## Peak stress in an off-centre pull test

A pull test loads a bonded joint in tension until it breaks. If the line of the force misses the centre of the joint, the joint carries a bending moment as well as the force, and the stress at one edge exceeds the force divided by the area. The following problems derive that peak stress and use it to interpret a failure load.

**Geometry and conventions.** The joint is a circular layer of diameter $D=2R$ in the plane $z=0$, centred on the origin. A tensile force $F>0$ acts on the upper stud parallel to $z$, along a line through the point $(x,y)=(e,0)$. The distance $e\ge 0$ is the eccentricity. The normal stress $\sigma(x,y)$ is the normal component of the traction on the bond plane, positive in tension. The opening $w(x,y)$ is the increase in the thickness of the layer. Polar coordinates are defined by $x=r\cos\varphi$ and $y=r\sin\varphi$.

**Premises.**

1. The studs, together with the bonded discs fixed to them, are rigid. The lower stud is held fixed. The upper stud is free to tilt and is loaded through a pivot that transmits no couple.
2. The layer is uniform and intact over the whole circle. It acts as a bed of independent linear springs, $\sigma=kw$, with the same stiffness per unit area $k$ in tension and compression. For a layer of thickness $t$ and effective modulus $M$ across its thickness, $k=M/t$.
3. Displacements and rotations are small. They are kept to first order, and equilibrium is written in the undeformed geometry.

### Problem 1. The form of the stress field

Show that the normal stress varies linearly across the joint, and find where its extreme values lie.

**Solution.** A small motion of the rigid upper stud consists of a translation and a rotation $\boldsymbol\omega$ about the origin. Let $w_0$ be the $z$ component of the translation. The rotation moves a point $\mathbf r=(x,y,0)$ of the bond face by $\boldsymbol\omega\times\mathbf r$, whose $z$ component is $\omega_x y-\omega_y x$. With the slopes $\theta_1=-\omega_y$ and $\theta_2=\omega_x$, the opening is

$$w=w_0+\theta_1x+\theta_2y .$$

Premise 2 then gives

$$\sigma=k\,(w_0+\theta_1x+\theta_2y). \tag{1}$$

On a circle of radius $r$, the variable part of the opening is $r(\theta_1\cos\varphi+\theta_2\sin\varphi)$, a sinusoid in $\varphi$ of amplitude $r\sqrt{\theta_1^2+\theta_2^2}$. For a tilted stud this amplitude grows with $r$. The largest and smallest stresses therefore lie on the rim, at opposite ends of the diameter that points along the gradient of $w$.

### Problem 2. Equilibrium of the upper stud

Determine $w_0$, $\theta_1$ and $\theta_2$, and write the stress in terms of $F$, $e$ and $D$.

**Solution.** An element $dA$ of the layer pulls the upper stud downward with the force $\sigma\,dA$. The balance of forces along $z$ and the balances of moments about the $y$ and $x$ axes require

$$\int\sigma\,dA=F,\qquad \int x\,\sigma\,dA=Fe,\qquad \int y\,\sigma\,dA=0. \tag{2}$$

The integrals of $x$, $y$ and $xy$ over the circle vanish, because each integrand is odd under a reflection that maps the circle onto itself. The remaining integrals are the area,

$$A=\int_0^{2\pi}\!\!\int_0^R r\,dr\,d\varphi=\frac{\pi D^2}{4},$$

and the second moment of area about a diameter,

$$I=\int x^2\,dA=\int_0^{2\pi}\cos^2\varphi\,d\varphi\int_0^R r^3\,dr=\frac{\pi R^4}{4}=\frac{\pi D^4}{64}.$$

By symmetry the integral of $y^2$ also equals $I$. Inserting (1) into (2) gives three uncoupled equations, $kAw_0=F$, $kI\theta_1=Fe$ and $kI\theta_2=0$. Writing $\theta$ for the one nonzero slope $\theta_1$, we have

$$w_0=\frac{F}{kA},\qquad \theta=\frac{Fe}{kI}. \tag{3}$$

The stiffness cancels when (3) is put back into (1):

$$\sigma=\frac{F}{A}+\frac{Fe\,x}{I}.$$

Define the mean stress $\sigma_0=F/A=4F/(\pi D^2)$. Since $A/I=16/D^2$,

$$\sigma(x)=\sigma_0\left(1+\frac{16\,e\,x}{D^2}\right). \tag{4}$$

Under the three premises, the modulus and thickness of the layer set the opening and the tilt, but they do not enter the stress.

### Problem 3. The peak stress and the onset of compression

Find the largest and smallest normal stresses. For which eccentricities is part of the joint in compression?

**Solution.** The stress (4) increases with $x$ for $e>0$. Its maximum lies at $x=D/2$, the point of the rim on the side toward which the force is displaced:

$$\boxed{\;\sigma_{\max}=\frac{4F}{\pi D^2}\left(1+\frac{8e}{D}\right)\;} \tag{5}$$

The first term is the mean stress. The second is the bending stress $Fe\,R/I=32Fe/(\pi D^3)$. At the opposite point, $x=-D/2$, the bending stress has the reverse sign:

$$\sigma_{\min}=\frac{4F}{\pi D^2}\left(1-\frac{8e}{D}\right). \tag{6}$$

The minimum is negative, so that part of the joint is in compression, when

$$e>\frac{D}{8}. \tag{7}$$

This condition does not contain $F$, because the mean stress and the bending stress are both proportional to the force. The $x$ axis was chosen along the offset, and the circle has no preferred direction. The joint is thus free of compression whenever the line of the force passes through a central circle of radius $D/8$, called the kern of the section. With the force on the boundary of the kern, the stress runs from zero at one edge to $2\sigma_0$ at the other.

### Problem 4. The extent of the compressed region

For $e>D/8$, find the line of zero stress and the fraction of the bond area that is in compression. Evaluate the result for $e=D/4$.

**Solution.** By premise 2 the intact layer has the same stiffness for both signs of the stress, so (4) continues to hold outside the kern. It vanishes on the straight line

$$x=x_0=-\frac{D^2}{16e}.$$

This line cuts the circle when $|x_0|<R$, which is condition (7) again. The compressed region is the circular segment $-R\le x<x_0$. Let $\beta$ be half the angle that its chord subtends at the centre, so that

$$\cos\beta=\frac{|x_0|}{R}=\frac{D}{8e}.$$

A strip of width $dx$ has the length $2\sqrt{R^2-x^2}$. With the substitution $x=-R\cos\psi$, the compressed fraction of the area becomes

$$f=\frac{1}{\pi R^2}\int_{-R}^{x_0}2\sqrt{R^2-x^2}\,dx=\frac{2}{\pi}\int_0^\beta\sin^2\psi\,d\psi=\frac{\beta-\sin\beta\cos\beta}{\pi}. \tag{8}$$

The fraction starts from zero at $e=D/8$. It tends to $1/2$ as $e/D\to\infty$, where the line of zero stress approaches a diameter.

For $e=D/4$ we have $\cos\beta=1/2$ and $\beta=\pi/3$. Equation (8) gives $f=1/3-\sqrt3/(4\pi)$, or 19.6 % of the area. By (5) and (6) the edge stresses are then $3\sigma_0$ and $-\sigma_0$.

### Problem 5. Apparent strength and alignment tolerance

Add a failure premise: the layer remains linear until the largest tensile normal stress reaches a strength $\sigma_c$, which is the same at every point, and the joint then breaks. Relate $\sigma_c$ to the apparent strength $\sigma_{\mathrm{app}}=F_c/A$, where $F_c$ is the failure load. Find the largest eccentricity for which the apparent strength falls short of $\sigma_c$ by no more than a fraction $\delta_*$. Find also the effect of an error in $e$ on the inferred strength.

**Solution.** Setting $\sigma_{\max}=\sigma_c$ in (5) gives

$$F_c=\frac{A\,\sigma_c}{1+8e/D},\qquad \sigma_c=\sigma_{\mathrm{app}}\left(1+\frac{8e}{D}\right). \tag{9}$$

Any nonzero offset lowers the failure load, whatever its direction. Averaging tests with offsets in different directions therefore does not remove the bias. The fractional shortfall is

$$\delta=1-\frac{\sigma_{\mathrm{app}}}{\sigma_c}=\frac{8e}{D+8e}. \tag{10}$$

It increases monotonically with $e$. For $0<\delta_*<1$, the requirement $\delta\le\delta_*$ is equivalent to $8e(1-\delta_*)\le\delta_*D$, or

$$e\le\frac{D}{8}\,\frac{\delta_*}{1-\delta_*}. \tag{11}$$

At a fixed failure load, the strength inferred from (9) is linear in $e$. Changing the eccentricity used in the correction by $\Delta e$ changes that strength by $8\sigma_{\mathrm{app}}\Delta e/D$, so that

$$\frac{\Delta\sigma_c}{\sigma_c}=\frac{8\,\Delta e}{D+8e}. \tag{12}$$

### Problem 6. A polymer-bonded disc

A disc of diameter 12 mm, cut from a polymer-bonded wafer pair, is pulled with an offset of 0.3 mm. Treat it as a model joint that obeys the premises above, and take a failure load of 2000 N as the reading for this exercise.

(a) Find the mean, largest and smallest stresses at failure. Is any part of the joint in compression?

(b) Find the strength, the shortfall of the apparent strength and the failure load of a centred test. What is the effect of an uncertainty of 0.05 mm in the offset?

(c) What offset would keep the shortfall within 5 %?

(d) Assume a layer thickness of 5 µm, an effective modulus of 4 GPa and a pivot 30 mm above the bond plane. Find the opening and the tilt, and check the use of the undeformed geometry.

**Solution.**

(a) The bond area is 113 mm², so the mean stress at failure is 17.7 MPa. The ratio $8e/D$ equals 0.20. Equations (5) and (6) give a largest stress of **21.2 MPa** and a smallest stress of 14.1 MPa. The kern has a radius of 1.5 mm. The offset is smaller than this, and the whole joint is in tension.

The normal stress at the two edges of an intact joint, from (5) and (6), is plotted against the eccentricity for a fixed force of 2000 N and a diameter of 12 mm. The two lines leave the mean stress with equal and opposite slopes, and at the offset of the test they lie 20 % above and below it. At the kern radius the largest stress has reached $2\sigma_0$ and the smallest passes through zero, so that any larger offset puts one edge in compression.

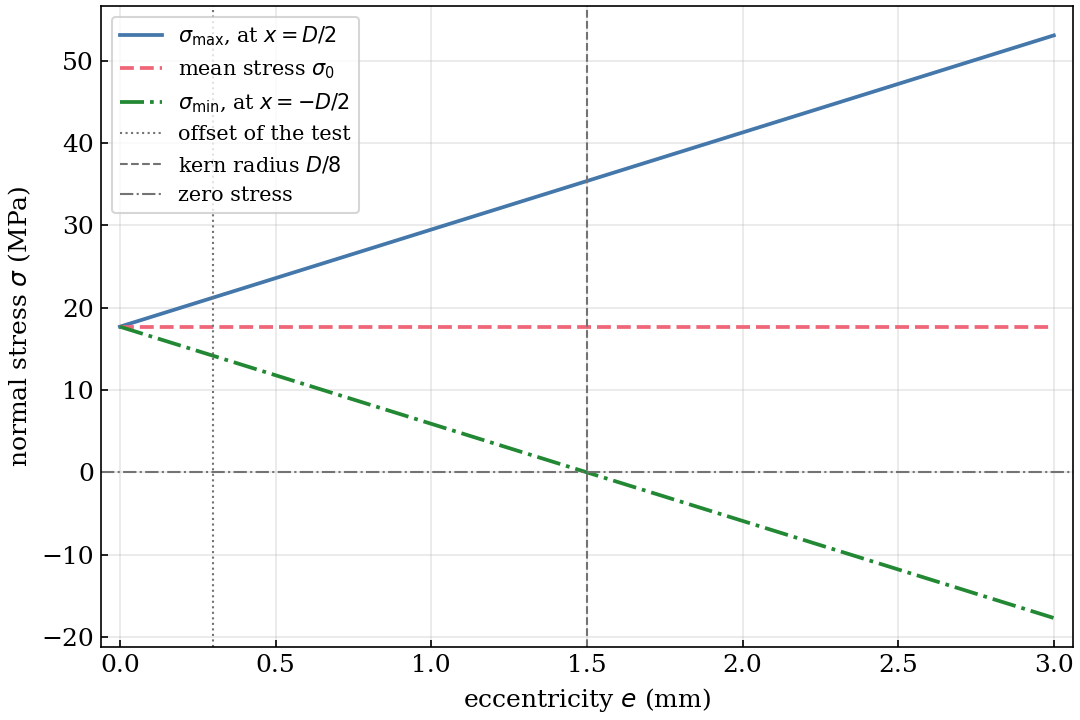

(b) By the failure premise, the strength of the model joint equals the peak stress at failure, 21.2 MPa. The apparent strength of 17.7 MPa is lower by 16.7 %, according to (10). A centred test on the same joint would reach the load $A\sigma_c$, which is 2400 N. By (12), the uncertainty in the offset produces an uncertainty of 2.8 % in the inferred strength, or 0.59 MPa.

(c) Equation (11) limits the offset to 0.079 mm. The actual offset exceeds this limit, although it lies inside the kern.

(d) The assumed parameters give a stiffness $k=M/t$ of 0.800 MPa/nm, and the second moment of area is 1018 mm⁴. From (3), the model joint opens by 22.1 nm at its centre and tilts by 7.37 × 10⁻⁷ rad. Its largest opening, $w_0+\theta R$, is 26.5 nm, which is 0.53 % of the layer thickness.

The rotation $\omega_y=-\theta$ moves a pivot at height $L$ by $-\theta L$ along $x$. With the force still parallel to $z$, the lever arm becomes $e'=e-\theta L$. Using this lever arm in (3) gives $\theta=Fe'/(kI)$, and hence

$$e'=\frac{e}{1+\chi},\qquad \chi=\frac{FL}{kI}.$$

Here $\chi$ is 7.4 × 10⁻⁵. Replacing $e$ by $e'$ in (5) lowers the peak stress by the fraction $8(e-e')/(D+8e)$, which is 1.2 × 10⁻⁵. The undeformed geometry thus gives the peak stress of this model joint to better than one part in $10^4$. An offset of 2.5 % of the diameter raises that stress 20 % above the mean, to 21.2 MPa.